Growth of GaN particles that use up their gallium amide: is there a closed law for the radius?

QUESTION

I am modelling GaN particles suspended in a gas that contains gallium triamide, Ga(NH₂)₃. The number of particles is fixed. They start with negligible radius and grow by taking up amide molecules, and no fresh amide arrives.

With a constant amide concentration I get a constant growth rate G, so r = Gt. The supply is finite, however, so there must be a final radius r_f. My present model is a ramp: r = Gt until r = r_f, then constant. It ignores the slowing of growth as the amide runs out.

Can the depletion be included in closed form? And how long does it take to consume 90 % of the amide in this case: 1000 K, an initial amide partial pressure of 1 Pa, and 10⁸ particles per cm³?

ANSWER

Yes. The closed form gives time as a function of radius. With x = r/r_f,

Gt/r_f = (1/6) ln[(1 + x + x²)/(1 − x)²] + (1/√3) [arctan((2x + 1)/√3) − π/6].

Here G is the growth rate at the initial amide concentration. The derivation below also expresses G and r_f through the gas conditions.

Premises and symbols

1. The gas has constant volume and temperature T and is well mixed. Its amide concentration is n(t), in molecules per volume, with n(0) = n₀.

2. There are N particles per volume. They are spheres of equal radius r(t). None are created, lost or merged.

3. Uptake is free-molecular: r is much smaller than the mean free path λ. Molecules reaching a particle therefore carry the Maxwell velocity distribution of the surrounding gas. The particle is treated as being at rest, and the size of a molecule is neglected in the collision area.

4. A fraction α of the collisions leads to incorporation, with α constant and greater than zero. The other molecules return to the gas unchanged. Nothing evaporates from the particles.

5. Each incorporated molecule reacts as Ga(NH₂)₃ → GaN + 2 NH₃. It adds one GaN formula unit of constant volume v to the particle. No other reaction consumes the amide.

Step 1: how often molecules hit the surface

Take a small piece of surface and let u be the molecular velocity component towards it. For molecules of mass m, the Maxwell distribution of this component is

g(u) = √(m/(2πkT)) exp(−mu²/(2kT)).

Molecules with u > 0 arrive at the rate n u g(u) du per area and time. The total flux is

J = n ∫₀^∞ u g(u) du = n √(m/(2πkT)) · (kT/m) = n √(kT/(2πm)).

With the mean speed c = √(8kT/(πm)), this becomes

J = nc/4.

A sphere is convex, so no part of it shades another part. The flux is the same everywhere on its surface, and the whole particle receives 4πr²J collisions per time.

Step 2: from collisions to a radial growth rate

A fraction α of the collisions adds a volume v each. The particle volume V = 4πr³/3 therefore obeys

dV/dt = v α (nc/4) · 4πr².

Geometry gives dV/dt = 4πr² dr/dt. For r > 0 the area cancels:

dr/dt = αvcn/4.

A larger particle collects more molecules, but it must spread them over a proportionally larger surface. At a given n, the radial rate is consequently independent of r.

The division by r² needs care at r = 0. The volume equation also permits a particle of zero volume to stay at zero. "Starting from r = 0" here means the limit of a small seed radius r₀ → 0, which selects the growing solution. The section on seeds below carries out this limit.

Step 3: the amide balance

Every incorporated molecule leaves the gas. Per volume of gas,

dn/dt = −N α (nc/4) · 4πr² = −(N/v) dV/dt.

Hence n + NV/v does not change with time. At the start its value is n₀, because the particles have zero volume:

n + 4πNr³/(3v) = n₀.

Complete consumption, n = 0, defines the final radius:

r_f = [3vn₀/(4πN)]^(1/3).

Substituting this definition into the balance gives

n/n₀ = 1 − (r/r_f)³ = 1 − x³.

The cube appears because the consumed amount is proportional to particle volume. The sticking fraction α is absent from r_f: it affects the pace of growth, while the supply per particle fixes the end point.

Step 4: the growth equation

Insert n = n₀(1 − x³) into the result of Step 2:

dr/dt = G(1 − x³), with G = αvcn₀/4.

Define the dimensionless time τ = Gt/r_f. Since r = r_f x, the equation becomes

dx/dτ = 1 − x³, with x = 0 at τ = 0.

All the gas conditions are now contained in the two scales r_f and r_f/G.

Step 5: separate and integrate

For 0 ≤ x < 1 the right-hand side is positive, so division is allowed:

τ = ∫₀^x dy/(1 − y³).

Factor the denominator as 1 − y³ = (1 − y)(1 + y + y²) and write

1/(1 − y³) = A/(1 − y) + (By + C)/(1 + y + y²).

Multiplication by 1 − y³ gives

1 = A(1 + y + y²) + (By + C)(1 − y).

Setting y = 1 gives A = 1/3. The y² terms require A − B = 0, so B = 1/3. The constant terms require A + C = 1, so C = 2/3. The y terms then cancel as they must: A + B − C = 0. Thus

1/(1 − y³) = 1/[3(1 − y)] + (y + 2)/[3(1 + y + y²)].

The first term integrates to −(1/3) ln(1 − y).

For the second term, split the numerator into the derivative of the denominator and a constant: y + 2 = (2y + 1)/2 + 3/2. This gives

(y + 2)/[3(1 + y + y²)] = (1/6)(2y + 1)/(1 + y + y²) + (1/2)/(1 + y + y²).

The first part integrates to (1/6) ln(1 + y + y²). For the other part, complete the square: 1 + y + y² = (y + 1/2)² + 3/4. Then

(1/2) ∫ dy/[(y + 1/2)² + 3/4] = (1/√3) arctan((2y + 1)/√3).

At y = 0 both logarithms vanish and the arctangent equals arctan(1/√3) = π/6. Subtracting the lower limit and combining the logarithms gives

τ = F(x) = (1/6) ln[(1 + x + x²)/(1 − x)²] + (1/√3) [arctan((2x + 1)/√3) − π/6].

This is the stated growth law.

Getting the radius at a given time

The derivative F′(x) = 1/(1 − x³) is positive for 0 ≤ x < 1. F also rises from 0 to infinity as x goes from 0 to 1. Each τ ≥ 0 therefore corresponds to one x in this interval, which bisection will find. The final radius is approached without being reached in finite time.

Solving F(x) = τ at four times gives:

τ = 1/2:  r/r_f = 0.485,  amide left = 88.6 %
τ = 1:    r/r_f = 0.823,  amide left = 44.2 %
τ = 3/2:  r/r_f = 0.954,  amide left = 13.0 %
τ = 2:    r/r_f = 0.989,  amide left = 3.12 %

The line τ = 1 tests your ramp directly. At that moment the ramp has just reached r_f and declares the amide exhausted, whereas the depletion law still has the listed fraction in the gas.

The ramp overestimates the radius at every t > 0. To see this, note that 1/(1 − y³) > 1 for 0 < y < 1, so F(x) > x and hence x < τ. This covers the rising part of the ramp. On its flat part the ramp has x = 1, while the depletion law has x < 1.

The relative radius r/r_f is plotted against τ = Gt/r_f for the depletion law and for your ramp, both starting from negligible radius; no other parameter enters in these scaled variables. The curves begin together, are furthest apart at the ramp's corner at τ = 1, and draw together again as the depletion law approaches the final radius.

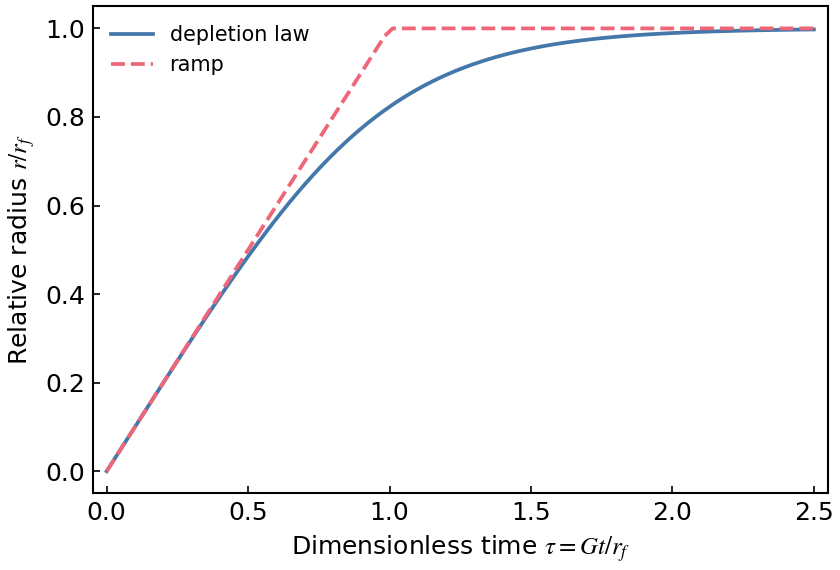

Early and late growth

For small x, expand the integrand as 1 + y³ + … and integrate:

τ = x + x⁴/4 + …

Inverting to the same order gives x = τ − τ⁴/4 + …, or

r = Gt [1 − (Gt/r_f)³/4 + …].

The first correction to linear growth is thus of third order in Gt/r_f, because the particles must acquire volume before they can deplete the gas.

Near x = 1, keep the diverging logarithm and evaluate the other terms at x = 1:

τ ≈ −(1/3) ln(1 − x) + (1/6) ln 3 + π/(6√3).

Solving for the remaining gap gives

1 − x ≈ √3 exp[π/(2√3)] exp(−3τ).

Since 1 − x³ ≈ 3(1 − x) in this limit, the remaining amide decays with the same exponential. Its rate constant is

K = 3G/r_f = παcNr_f².

The last form follows by inserting G and eliminating n₀ with the definition of r_f. It has a direct meaning: K = N · 4πr_f² · αc/4 is the uptake rate of particles that already have their final surface area.

A second route through the amide concentration

The same time can be found without using the radial growth equation. Let w = 1 − n/n₀ be the consumed fraction. The amide balance gives x = w^(1/3), and the loss equation in Step 3 becomes

dw/dt = K w^(2/3) (1 − w).

For growth out of a vanishing seed, separation gives

t = (1/K) ∫₀^w dz/[z^(2/3)(1 − z)].

Put z = y³, so that dz = 3y² dy. The integral turns into 3 ∫₀^x dy/(1 − y³) = 3F(x). Because 3/K = r_f/G, the result is again t = (r_f/G)F(x).

If the particles start as seeds of radius r₀

The conserved quantity in Step 3 now includes the seed volume, and the final radius follows from

r_f³ = r₀³ + 3vn₀/(4πN).

The balance reads n = (4πN/(3v))(r_f³ − r³). Inserting it into dr/dt = αvcn/4 gives

dr/dt = G_s(1 − x³), with G_s = παcNr_f³/3.

The integral now begins at x₀ = r₀/r_f, so

t = (r_f/G_s)[F(x) − F(x₀)].

The initial growth rate is G_s(1 − x₀³), which equals αvcn₀/4. As r₀ → 0, F(x₀) → 0 and G_s → G. This is the limit promised in Step 2.

Your numerical case

The molecular mass of Ga(NH₂)₃ is 117.79 amu. I use a model GaN particle with three assumed parameters: a formula-unit volume v = 0.023 nm³, an incorporation fraction α = 0.5, and a mean free path λ = 1000 nm. The radii and times below are results of this model.

The ideal-gas law gives the initial amide concentration:

n₀ = p₀/(kT) = 7.24 × 10¹³ cm⁻³.

The mean molecular speed is

c = √(8kT/(πm)) = 424 m/s.

The initial growth rate and final radius are

G = αvcn₀/4 = 88.3 nm/s,
r_f = [3vn₀/(4πN)]^(1/3) = 15.8 nm.

The ratio r_f/λ is 0.0158, in keeping with the free-molecular premise. The time scale, which is also the time at which your ramp stops, is

r_f/G = 179 ms.

Consumption of 90 % means x³ = 0.900, so x = 0.965. The radius at that moment is 15.3 nm. The growth law gives

F(x) = 1.60,
t = (r_f/G)F(x) = 286 ms.

Your ramp would reach the same radius after 173 ms. Depletion lengthens the time to this radius by a factor of 1.65.

So for your conditions and the assumed v and α, consuming 90 % of the gallium amide takes 286 ms.